Dear colleague,

Two phase readings determine both the width and the depth of an opening in your chrome mask. Take two long air slits of the same unknown depth $d$, with unknown width $w_1=w$ and with $w_2=w+s$, where $s=130$ nm. At $\lambda=193$ nm their lowest modes lag less than free-space light by
\begin{equation}
\phi_1=0.1628\ \mathrm{rad},\qquad \phi_2=0.0709\ \mathrm{rad}.
\end{equation}
These data are made for the exercise and rounded. Each phase has a standard error $\sigma=0.0003$ rad and the step has $\sigma_s=0.5$ nm. The three errors are independent, and $\lambda$ is taken as error-free.

I model the chrome by vertical, perfectly conducting walls and give air the index 1, so the inferred dimensions are this model's. I take the data to be propagation phases of the lowest mode alone, without the phases of coupling into and out of the slit.

Let $z$ run into the film, with the electric field along the slit ($y$) and time dependence $e^{-i\omega t}$. The field vanishes at the walls $x=0$ and $x=w$, so the lowest mode is $E_y\propto\sin(\pi x/w)\,e^{i\beta z}$. With $k_0=2\pi/\lambda$, the Helmholtz equation gives $\beta^2=k_0^2-(\pi/w)^2$. Above cutoff, $w>\lambda/2$, the phase deficit is
\begin{equation}\label{deficit}
\phi=d(k_0-\beta)=k_0d\,(1-b)=\frac{\pi\lambda d}{4w^2}\,\frac{2}{1+b},
\qquad b(w)=\sqrt{1-\left(\frac{\lambda}{2w}\right)^2}.
\end{equation}
Well above cutoff $b\to1$, and $\phi\approx\pi\lambda d/(4w^2)$.

The depth cancels from the ratio of your readings:
\begin{equation}\label{ratio}
\frac{\phi_1}{\phi_2}=\frac{1-b(w)}{1-b(w+s)}.
\end{equation}
Define the sensitivity
\begin{equation}
p(w)=-\frac{\partial\ln\phi}{\partial w}=\frac{1}{w}\left(1+\frac{1}{b}\right),
\end{equation}
and write $p_i=p(w_i)$. Since $b$ grows with width, $D=p_1-p_2$ is positive. The logarithm of the right side of (\ref{ratio}) has slope $-D$, so there is at most one solution. Solving numerically and returning to (\ref{deficit}) for the depth, I find
\begin{equation}
w=260.1\ \mathrm{nm},\qquad d=70.1\ \mathrm{nm}.
\end{equation}

To carry the errors through to first order, put $\epsilon_i=\delta\phi_i/\phi_i$. Then $\epsilon_1=\delta d/d-p_1\delta w$ and $\epsilon_2=\delta d/d-p_2(\delta w+\delta s)$, whence
\begin{equation}
\delta w=\frac{\epsilon_2-\epsilon_1+p_2\,\delta s}{D},\qquad
\frac{\delta d}{d}=\frac{p_1\epsilon_2-p_2\epsilon_1+p_1p_2\,\delta s}{D}.
\end{equation}
Independent errors add in quadrature. With $A=(\sigma/\phi_1)^2$ and $B=(\sigma/\phi_2)^2+(p_2\sigma_s)^2$, the standard errors and their correlation coefficient are
\begin{equation}
\sigma_w=\frac{\sqrt{A+B}}{D},\qquad
\frac{\sigma_d}{d}=\frac{\sqrt{p_2^2A+p_1^2B}}{D},\qquad
\rho=\frac{p_2A+p_1B}{\sqrt{(A+B)(p_2^2A+p_1^2B)}}.
\end{equation}
Here $1/p_1=125$ nm and $1/p_2=192$ nm, giving $\sigma_w=1.9$ nm, $\sigma_d=1.0$ nm and $\rho=0.993$. The correlation is strong because a wider, deeper pair of slits gives nearly the same readings. The wider slit's phase supplies 64\% of the variance of $w$, so that is the reading to improve first.

Inverting the form valid well above cutoff would instead give
\begin{equation}
w_0=\frac{s}{\sqrt{\phi_1/\phi_2}-1}=252.3\ \mathrm{nm},\qquad
d_0=\frac{4w_0^2\phi_1}{\pi\lambda}=68.4\ \mathrm{nm}.
\end{equation}
By (\ref{deficit}), that form underestimates the deficit by the fraction $(1-b)/2$, which is 3.6\% for the narrower slit and 1.6\% for the wider. These unequal fractions do not cancel in the ratio, and the width comes out too small by 4.1 standard errors. At your precision, please keep the square root.

The plot below shows the phase ratio against the trial width at $s=130$ nm and $\lambda=193$ nm, from the full expression (\ref{ratio}) and from the form $(1+s/w)^2$ valid well above cutoff. The approximate curve lies only 2.0\% below the full one at the inferred width. Both fall so slowly, however, that this gap moves the crossing with your ratio, 2.30, from 260.1 nm to 252.3 nm.

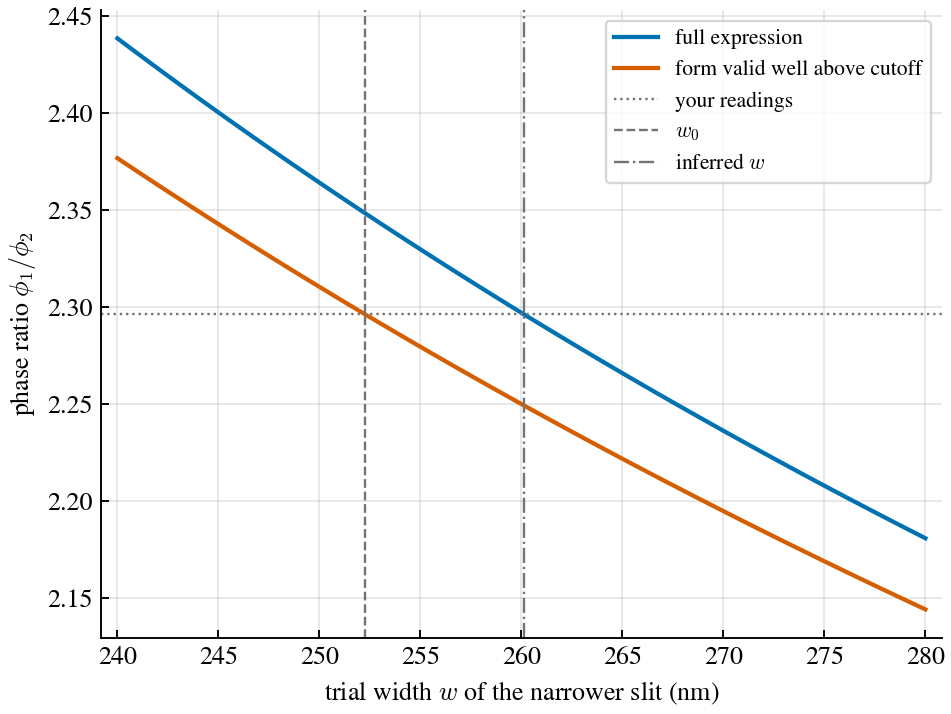

Yours sincerely